# Coarsening exponents of gas-filled platelets

**Result.** Let penny-shaped cracks be held reversibly at $G=G_c$, filled with an ideal diatomic gas that obeys Sieverts' law, and let them exchange this gas by bulk diffusion. If the gas stored in the cracks is conserved and the ripening is self-similar, the mean radius $R$ and the areal crack density $n$ follow at late times

$$R\propto t^{4/5},\qquad n\propto t^{-8/5}.$$

## Problem

A buried layer of hydrogen platelets in boron-doped silicon is annealed at 650 K. An undoped reference layer has the same anneal and slower platelet growth. The readings below are made up for the exercise.

- Boron-doped layer at $t_1=$ 600 s: mean radius $R_1=$ 200 nm, areal density $n_1=$ 3 × 10⁷ cm⁻².
- Reference layer at the same time: mean radius $R_u=$ 120 nm.
- Both layers: assumed crack resistance $G_c=$ 1 J/m².
- Silicon: $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa, $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated). The model uses them at the anneal temperature and replaces the crystal by an isotropic solid with the Voigt-averaged moduli.

Find

1. the mean radius and density in the doped layer at $t_2=$ 4800 s;
2. the gas pressure in a crack of mean radius at both times;
3. the ratio of the hydrogen permeabilities of the two layers, and the time at which the reference reaches $R_1$;
4. the product of hydrogen diffusivity and concentration that the reading at $t_1$ implies at a crack of mean radius in the doped layer.

**Premises.** The cracks are parallel, lie in one plane and are far from the wafer surface. They are so widely spaced that each one is treated as isolated, both elastically and in its diffusion field, and exchanges hydrogen with a common far-field concentration. Diffusion is quasi-steady. No cracks nucleate or merge, and no hydrogen is lost from the population of cracks. The two layers share $G_c$, the elastic moduli, the temperature and the scaled size distribution; doping enters through the permeability. All readings lie on the late-time power law, with time counted from its origin.

**Conventions.** $G$ is the energy released per unit area of crack plane, $\pi a^2$ for a crack of radius $a$. The plane-strain modulus is $E'=E/(1-\nu^2)$. Concentrations count hydrogen atoms, and the gas is H₂. A dot denotes a time derivative.

## Answers

1. $R_2=$ 1060 nm and $n_2=$ 1.08 × 10⁶ cm⁻².
2. 827 MPa at $t_1$ and 360 MPa at $t_2$.
3. The permeability ratio is 1.89; the reference reaches $R_1$ at 1140 s.
4. $D\,c(R_1)=$ 8.46 × 10⁹ cm⁻¹ s⁻¹.

These are results of the model with its assumed $G_c$.

## Solution

### Gas content of one crack

A pressure $p$ opens a penny crack in an infinite isotropic solid by

$$w(r)=\frac{8p}{\pi E'}\sqrt{a^2-r^2}.$$

Integration over the crack gives its volume, $V=16pa^3/(3E')$. At fixed pressure the potential energy of solid and load is $-pV/2$, so that

$$G=\frac{1}{2\pi a}\frac{d}{da}\left(\frac{8p^2a^3}{3E'}\right)=\frac{4p^2a}{\pi E'}.$$

Setting $G=G_c$ fixes the pressure:

$$p(a)=\sqrt{\frac{\pi E'G_c}{4a}}.$$

The ideal-gas law then gives the number of molecules in the crack,

$$N_2=\frac{pV}{k_BT}=\frac{4\pi G_c a^2}{3k_BT}.$$

The stored gas is thus proportional to $a^2$, although the volume grows as $a^{5/2}$.

### Growth law

By Sieverts' law the concentration at the crack is

$$c(a)=k_S\sqrt{p(a)}=k_S\left(\frac{\pi E'G_c}{4a}\right)^{1/4}.$$

For a disc at uniform concentration $c(a)$ in a medium with far-field concentration $\bar c$, the inward flux density summed over both faces is $4D(\bar c-c)/(\pi\sqrt{a^2-r^2})$. Its integral over the disc is $8Da(\bar c-c)$. Each molecule holds two atoms, hence

$$2\dot N_2=\frac{16\pi G_c}{3k_BT}\,a\dot a=8Da\,[\bar c-c(a)],$$

$$\dot a=\frac{3k_BTD}{2\pi G_c}\,[\bar c-c(a)].$$

With the critical radius $a_*$ defined by $c(a_*)=\bar c$, this becomes

$$\dot a=\Lambda\left(a_*^{-1/4}-a^{-1/4}\right),\qquad \Lambda=\frac{3k_BTDk_S}{2\pi G_c}\left(\frac{\pi E'G_c}{4}\right)^{1/4}.$$

Cracks larger than $a_*$ grow and smaller ones shrink. The unit of $\Lambda$ is m$^{5/4}$ s⁻¹.

### Exponents

Self-similarity means that the number of cracks per unit area and radius is

$$f(a,t)=\frac{n}{R}\,g(x),\qquad x=\frac aR,\qquad \int g\,dx=\int xg\,dx=1.$$

The stored gas is proportional to $\int a^2f\,da=nR^2\int x^2g\,dx$. Its conservation makes $nR^2$ constant. It also requires $\int a\dot a f\,da=0$, which gives $a_*^{-1/4}=\beta R^{-1/4}$ with $\beta=\int x^{3/4}g\,dx$.

Insert these forms into the continuity equation $\partial f/\partial t+\partial(f\dot a)/\partial a=0$:

$$\frac{R^{1/4}\dot R}{\Lambda}\,(3g+xg')=\frac{d}{dx}\left[(\beta-x^{-1/4})g\right].$$

The first factor depends on $t$ alone and everything else on $x$ alone. The factor is therefore a constant $\kappa$, and

$$R^{5/4}(t)=R^{5/4}(0)+\tfrac54\kappa\Lambda t.$$

Without nucleation $n$ cannot rise, so $R$ cannot fall; ripening is the case $\kappa>0$. Once the last term dominates, $R\propto t^{4/5}$. Constancy of $nR^2$ then yields $n\propto t^{-8/5}$.

### The constant $\kappa$

Parts 1 to 3 do not need $\kappa$; part 4 does. Define

$$W(x)=\kappa x-\beta+x^{-1/4}.$$

The problem takes the self-similar profile for which $W$ has a double zero at the largest scaled radius $x=m$. The conditions $W(m)=W'(m)=0$ give

$$\kappa=\tfrac14m^{-5/4},\qquad \beta=\tfrac54m^{-1/4}.$$

With $x=my^4$ and $0<y<1$,

$$W=\frac{m^{-1/4}}{4y}\,(y^5-5y+4).$$

Let $\Phi$ be the fraction of cracks with scaled radius above $x$, so that $g=-d\Phi/dx$. The continuity equation reduces to $(gW)'=-2\kappa g$, whose integral is $gW=2\kappa\Phi$. Therefore

$$\Phi(y)=\exp\left(-\int_0^y\frac{8q^4}{q^5-5q+4}\,dq\right).$$

The condition of unit mean, $\int_0^m\Phi\,dx=1$, determines $m$:

$$\frac1m=4\int_0^1y^3\Phi\,dy.$$

Numerically $m=$ 2.66 and $\kappa=$ 0.0735.

This profile also conserves the gas. Multiply $(y^5-5y+4)\,d\Phi/dy=-8y^4\Phi$ by $y^3$ and integrate by parts; the result is $5\int_0^1y^3\Phi\,dy=3\int_0^1y^2\Phi\,dy$, which is equivalent to $\beta=\int x^{3/4}g\,dx$.

The density exponent can be checked by counting the cracks that vanish. As $x\to0$, $W\to x^{-1/4}$ and $\Phi\to1$, so $gx^{-1/4}\to2\kappa$. The loss rate is

$$\frac{\dot n}{n}=-2\kappa\Lambda R^{-5/4}=-\frac{2\dot R}{R}=-\frac{8}{5t},$$

in agreement with $n\propto t^{-8/5}$.

### Numerical evaluation

**Part 1.** The time ratio is $t_2/t_1=$ 8. Hence

$$R_2=R_1\left(\frac{t_2}{t_1}\right)^{4/5},\qquad n_2=n_1\left(\frac{t_2}{t_1}\right)^{-8/5}.$$

The radius is 200 nm × 5.28 = 1060 nm. The density is 3 × 10⁷ cm⁻² × 0.0359 = 1.08 × 10⁶ cm⁻². The spacing measure $n^{-1/2}$ is 9.13 mean radii at both times, because $nR^2$ is constant.

**Part 2.** The Voigt bulk and shear moduli are

$$B=\frac{C_{11}+2C_{12}}3,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5.$$

They amount to 97.8 GPa and 68.0 GPa. The plane-strain modulus is

$$E'=\frac{4\mu(3B+\mu)}{3B+4\mu},$$

which equals 174 GPa. Inserting $E'$, $G_c$ and the two radii into $p(a)=\sqrt{\pi E'G_c/(4a)}$ gives 827 MPa at $R_1$ and 360 MPa at $R_2$. Since $p\propto R^{-1/2}$, this pressure falls as $t^{-2/5}$.

**Part 3.** At equal times $R^{5/4}\propto\Lambda$. With $G_c$, $E'$ and $T$ shared, $\Lambda$ is proportional to the permeability $Dk_S$, so that

$$\frac{(Dk_S)_{\text{doped}}}{(Dk_S)_{\text{ref}}}=\left(\frac{R_1}{R_u}\right)^{5/4}.$$

This ratio is 1.89. The reference reaches $R_1$ later by the same factor, at 600 s × 1.89 = 1140 s. A higher permeability changes the time scale and leaves both exponents unchanged.

The boron-doped layer is compared with the reference layer through the mean radius $R$ between $t_1$ and $t_2$, with both at 650 K and $G_c=$ 1 J/m². The doped layer has the larger mean radius throughout, and the gap widens with time. The reference curve crosses the level $R_1=$ 200 nm at 1140 s.

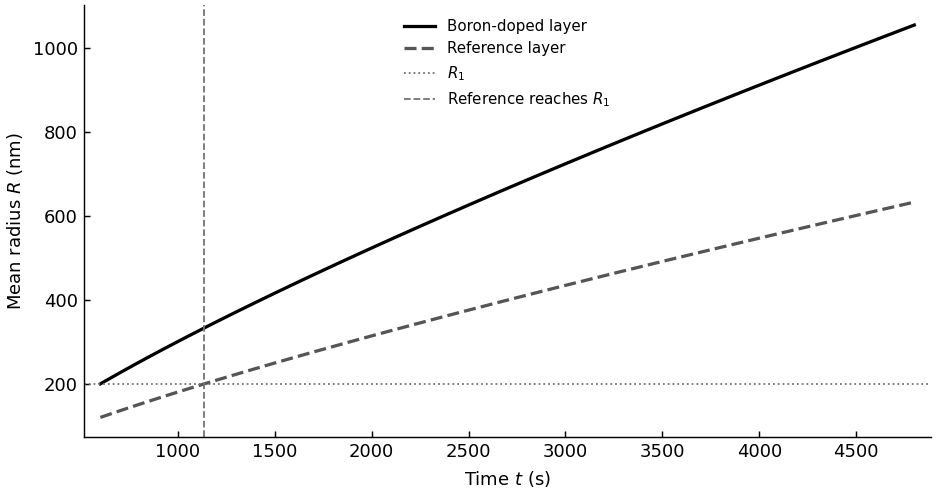

**Part 4.** On the power law $\dot R=4R/(5t)$. The definition of $\kappa$ also gives

$$\dot R=\kappa\Lambda R^{-1/4}=\kappa\,\frac{3k_BT}{2\pi G_c}\,D\,c(R).$$

Equating the two expressions at $t_1$ yields

$$D\,c(R_1)=\frac{2\pi G_c}{3k_BT}\,\frac{4R_1}{5\kappa t_1}.$$

The first factor is 2.33 × 10¹⁶ cm⁻² and the second is 3.63 × 10⁻⁷ cm/s. Their product is 8.46 × 10⁹ cm⁻¹ s⁻¹.